\section*{Self-boosted channel potential of an inhibited string}

\paragraph{Premises and signs.}
A string is a row of cells between a string-select transistor (SSL) on the bit-line side and a ground-select transistor that stays off. All voltages are referred to ground. The channel potential $V$ is the surface potential less the fixed offset that it has at threshold, so in a conducting cell $V$ is the potential of the electrons. Every transistor has a sharp threshold: it holds mobile electrons above threshold and none below. Each gate acts on its own slice of channel, all slices have equal capacitances, and no charge is generated, recombined or injected during boosting. Electron charge $Q_n\ge 0$ is counted as a magnitude. Capacitances and charges are per cell.

\paragraph{Comment 1, on ``the channel precharges to $V_{\mathrm{cc}}-V_{T,\mathrm{SSL}}$''.}
Let the bit line and the SSL gate both be at $V_{\mathrm{cc}}$, let the channel start lower, and let the word lines be high enough for every cell to conduct. Electrons leave through the SSL transistor while its gate-to-channel voltage exceeds its threshold, that is, while $V_{\mathrm{cc}}-V>V_{T,\mathrm{SSL}}$. The flow ends at
\begin{equation}
V_{\mathrm{ini}}=V_{\mathrm{cc}}-V_{T,\mathrm{SSL}} .
\label{ini}
\end{equation}
Here $V_{T,\mathrm{SSL}}>0$ is the gate-to-source threshold at source potential $V_{\mathrm{ini}}$. If the channel then rises, its side of the SSL transistor is below threshold. The bit-line side has gate-to-terminal voltage zero, also below threshold. The channel therefore floats without any change of the select-gate voltage.

\paragraph{Comment 2, on ``the gate overdrive $V_{G,i}-V_{T,i}-V_{\mathrm{ini}}$''.}
Let $V_{T,i}$ be the gate-to-channel threshold of cell $i$ with its channel at $V_{\mathrm{ini}}$, and write
\begin{equation}
u_i=V_{G,i}-V_{T,i}-V_{\mathrm{ini}} .
\end{equation}
Let $Q_B(V)$ be the acceptor charge, as a magnitude, plus the charge by which the channel couples to conductors other than its gate. Gauss's law gives $C_{\mathrm{ins}}(V_{G,i}-V)+\text{const}=Q_{n,i}+Q_B(V)$. The constant includes the charge stored in the cell. It follows from the definition of threshold: at $V=V_{\mathrm{ini}}$ and $u_i=0$ the electron charge vanishes. Subtracting that state, with $\Delta V_i=V-V_{\mathrm{ini}}$, leaves
\begin{equation}
C_{\mathrm{ins}}(u_i-\Delta V_i)=Q_{n,i}+Q_B(V_{\mathrm{ini}}+\Delta V_i)-Q_B(V_{\mathrm{ini}}).
\label{cell}
\end{equation}

\paragraph{Comment 3, on ``the charge is conserved''.}
The conserved quantity is the electron charge left behind when the string begins to float. Let the word lines then be at $V_{G,i}^{0}$. A cell still above threshold has $\Delta V_i=0$, and (\ref{cell}) gives its charge. A cell below threshold has none. Both cases are contained in
\begin{equation}
Q_{n,i}^{0}=C_{\mathrm{ins}}a_i,\qquad
a_i=\max\left(V_{G,i}^{0}-V_{T,i}-V_{\mathrm{ini}},\,0\right).
\label{initial}
\end{equation}
Now let the word lines rise, and take a group of cells that exchanges no electrons with its surroundings and ends at one common potential, $\Delta V_i=\Delta V_{\mathrm{ch}}$. Averaging (\ref{cell}) over the group, with $\langle Q_{n,i}\rangle=C_{\mathrm{ins}}\langle a_i\rangle$, gives
\begin{equation}
C_{\mathrm{ins}}(\Delta V_G-\Delta V_{\mathrm{ch}})
=Q_B(V_{\mathrm{ini}}+\Delta V_{\mathrm{ch}})-Q_B(V_{\mathrm{ini}}),
\qquad \Delta V_G=\langle u_i-a_i\rangle .
\label{master}
\end{equation}
A cell that conducted at the start contributes $u_i-a_i=V_{G,i}-V_{G,i}^{0}$, its whole gate step. A cell that was off contributes $u_i$, the part of the step above threshold.

\paragraph{Comment 4, on ``the rise is $g$ times the mean''.}
Let $Q_B$ be linear in the channel potential with slope $C_{\mathrm{dep}}$. The right side of (\ref{master}) is then $C_{\mathrm{dep}}\Delta V_{\mathrm{ch}}$, and
\begin{equation}
\Delta V_{\mathrm{ch}}=g\,\langle u_i-a_i\rangle,\qquad
g=\frac{C_{\mathrm{ins}}}{C_{\mathrm{ins}}+C_{\mathrm{dep}}} .
\label{linear}
\end{equation}
For a group that was empty of electrons, $a_i=0$ and this becomes
\begin{equation}
\Delta V_{\mathrm{ch}}=g\,\langle V_{G,i}-V_{T,i}-V_{\mathrm{ini}}\rangle .
\label{empty}
\end{equation}

\paragraph{Comment 5, on ``the channel has one potential''.}
This premise can be checked. Subtracting (\ref{master}) from (\ref{cell}) gives the final charge of each cell,
\begin{equation}
Q_{n,i}=C_{\mathrm{ins}}(u_i-\Delta V_G)\ge 0 ,
\label{condition}
\end{equation}
so a common potential requires $u_i\ge\Delta V_G$ in every cell of the group. In an empty group the charges add up to zero and none is negative, so each is zero and all $u_i$ are equal. If they differ, no electrons are present to level the channel. Each cell then rises by its own $g\,u_i$, and (\ref{empty}) gives the average of these rises.

\paragraph{Comment 6, on ``in the depletion approximation''.}
Take a planar body of permittivity $\varepsilon$ and uniform acceptor density $N_A$, with its neutral part held at ground. In this comment charges and capacitances are per unit area, and the acceptor charge is the whole of $Q_B$. At distance $y$ from the inner edge of the depleted layer the field is $qN_Ay/\varepsilon$. Integration over the layer width $W$ gives the band bending $qN_AW^2/(2\varepsilon)$. At threshold and above, this bending is $V+2\phi_F$, where $\phi_F$ is the Fermi potential of the body. Eliminating $W$ from $Q_B=qN_AW$ gives
\begin{equation}
Q_B(V)=\sqrt{2q\varepsilon N_A\,(V+2\phi_F)} .
\end{equation}
Equation (\ref{master}) becomes
\begin{equation}
C_{\mathrm{ins}}(\Delta V_G-\Delta V_{\mathrm{ch}})
=\sqrt{2q\varepsilon N_A}\left[\sqrt{V_{\mathrm{ini}}+\Delta V_{\mathrm{ch}}+2\phi_F}
-\sqrt{V_{\mathrm{ini}}+2\phi_F}\right].
\label{depletion}
\end{equation}

\paragraph{Comment 7, on ``a quadratic with a closed root''.}
The equation is quadratic in the final square root. Put
\begin{equation}
s_0=\sqrt{V_{\mathrm{ini}}+2\phi_F},\quad
s=\sqrt{V_{\mathrm{ini}}+\Delta V_{\mathrm{ch}}+2\phi_F},\quad
\gamma=\frac{\sqrt{2q\varepsilon N_A}}{C_{\mathrm{ins}}} .
\end{equation}
Since $\Delta V_{\mathrm{ch}}=s^2-s_0^2$, equation (\ref{depletion}) reads $s^2+\gamma s=s_0^2+\gamma s_0+\Delta V_G$. Completing the square on both sides gives
\begin{equation}
\left(s+\frac{\gamma}{2}\right)^2=\left(s_0+\frac{\gamma}{2}\right)^2+\Delta V_G .
\end{equation}
Because $s\ge 0$, the positive root applies. Inserting it into $\Delta V_{\mathrm{ch}}=\Delta V_G-\gamma(s-s_0)$ yields
\begin{equation}
\Delta V_{\mathrm{ch}}=\Delta V_G-\gamma\left[
\sqrt{\left(s_0+\frac{\gamma}{2}\right)^2+\Delta V_G}-s_0-\frac{\gamma}{2}\right].
\label{root}
\end{equation}

\paragraph{Comment 8, on ``$C_{\mathrm{dep}}$'' in a body where it varies.}
For a finite step, $C_{\mathrm{dep}}$ is the slope of the chord of $Q_B$ between the initial and final potentials. With $s^2-s_0^2=(s-s_0)(s+s_0)$,
\begin{equation}
C_{\mathrm{dep}}=\frac{\sqrt{2q\varepsilon N_A}}{s+s_0},\qquad
\frac{\Delta V_{\mathrm{ch}}}{\Delta V_G}=\frac{s+s_0}{s+s_0+\gamma} .
\end{equation}
With this $C_{\mathrm{dep}}$, (\ref{linear}) and (\ref{root}) agree. For a vanishing step $s\to s_0$, and the ratio tends to $2s_0/(2s_0+\gamma)$. The ratio grows with $s$, so a larger boost is transferred at a larger ratio.

The transfer ratio climbs most steeply at small gate steps and then flattens, as the curves of $\Delta V_{\mathrm{ch}}/\Delta V_G$ against $\Delta V_G/s_0^2$ show, each at a fixed $\gamma/s_0$ of 1/4, 1/2 or 1. The smaller $\gamma/s_0$ is, the higher the ratio lies and the less it changes with the step.

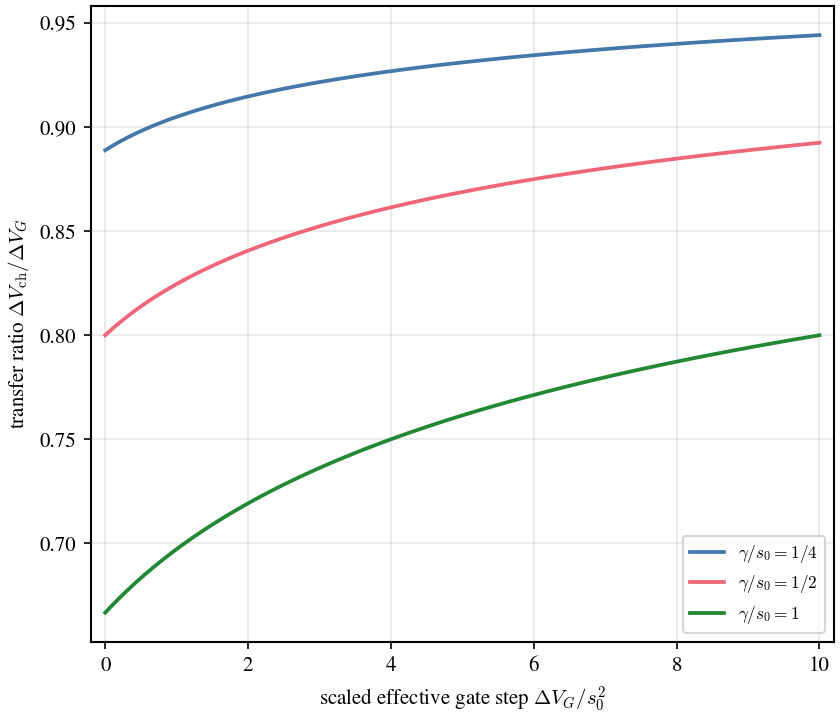

\paragraph{Comment 9, on ``$g$ is near 1 in a macaroni string''.}
A macaroni channel is a thin semiconductor tube around an insulating core, with the gates outside. Let the tube have no body contact and no holes, so that all its acceptors stay charged. Their charge is then a constant and cancels from the difference in (\ref{master}). Let the core be free of charge and the field in each slice be radial. Gauss's law then gives zero field in the core, so the core adds no capacitance. What remains is a stray capacitance $C_s$ per cell to conductors at fixed potential, and it takes the place of $C_{\mathrm{dep}}$:
\begin{equation}
g=\frac{C_{\mathrm{ins}}}{C_{\mathrm{ins}}+C_s}=\frac{1}{1+C_s/C_{\mathrm{ins}}} .
\label{gmac}
\end{equation}
For $C_s\ll C_{\mathrm{ins}}$ this is near 1. With the electrons at the outer tube radius $R$, an insulator of thickness $t$ and permittivity $\varepsilon_{\mathrm{ins}}$, and gate length $L$, integrating the radial field of a charge $Q$, $Q/(2\pi\varepsilon_{\mathrm{ins}}Lr)$, from $R$ to $R+t$ gives
\begin{equation}
C_{\mathrm{ins}}=\frac{2\pi\varepsilon_{\mathrm{ins}}L}{\ln(1+t/R)} .
\end{equation}

\paragraph{Numerical illustration: a floating-body macaroni string.}
The model string has 16 programmed cells on the ground-select side and 48 erased cells on the SSL side. One erased cell is selected. The assumed thresholds are 2 V (programmed), −3 V (erased) and 0.8 V (SSL). The assumed ratio $C_s/C_{\mathrm{ins}}$ is 0.04, so (\ref{gmac}) gives $g=$ 0.962. With $V_{\mathrm{cc}}$ at 2.4 V, (\ref{ini}) gives $V_{\mathrm{ini}}=$ 1.60 V.

During precharge all word lines are at 5 V, above the 3.60 V that the programmed cells need to conduct. The word lines then return slowly and together to 0 V with the SSL gate still at $V_{\mathrm{cc}}$. The programmed cells empty first, and their electrons leave through the erased cells, which still conduct. At 0 V the programmed cells have $a_i=0$ and the erased cells have $a_i=$ 1.40 V.

Next all word lines rise together to 9 V, and the selected one continues to 20 V. While all are at a common voltage $v$, the erased group has $\Delta V_G=v$. A programmed cell has $u_i=v-V_{T,i}-V_{\mathrm{ini}}<v$, so by (\ref{cell}) it cannot hold electrons at the potential of the erased group. Raising the selected word line lifts $\Delta V_G$ further. The two groups therefore exchange no electrons.

\emph{Programmed group.} It is empty and all its $u_i$ are equal, so (\ref{empty}) gives
\begin{equation}
\Delta V_{\mathrm{ch}}=g\,(V_{\mathrm{pass}}-V_{T,i}-V_{\mathrm{ini}}),
\end{equation}
which is 5.19 V. Its channel stands at 6.79 V.

\emph{Erased group.} Each cell conducted at the start and contributes its whole gate step. With $n$ erased cells,
\begin{equation}
\Delta V_G=\frac{(n-1)V_{\mathrm{pass}}+V_{\mathrm{pgm}}}{n},\qquad
\Delta V_{\mathrm{ch}}=g\,\Delta V_G .
\end{equation}
These are 9.23 V and 8.87 V, and the channel stands at 10.5 V. The unselected erased cells have $u_i=$ 10.4 V, which exceeds $\Delta V_G$, so condition (\ref{condition}) is met.

The electron count confirms the balance. Assume $R=$ 40 nm, $t=$ 18 nm, $L=$ 30 nm and a relative insulator permittivity of 5. Each erased cell starts with 196 electrons. At the end each unselected erased cell holds 164 and the selected cell 1710, with the same total.

The selected cell of this inhibited string has 9.53 V between gate and channel, against 20 V if its channel were held at 0 V.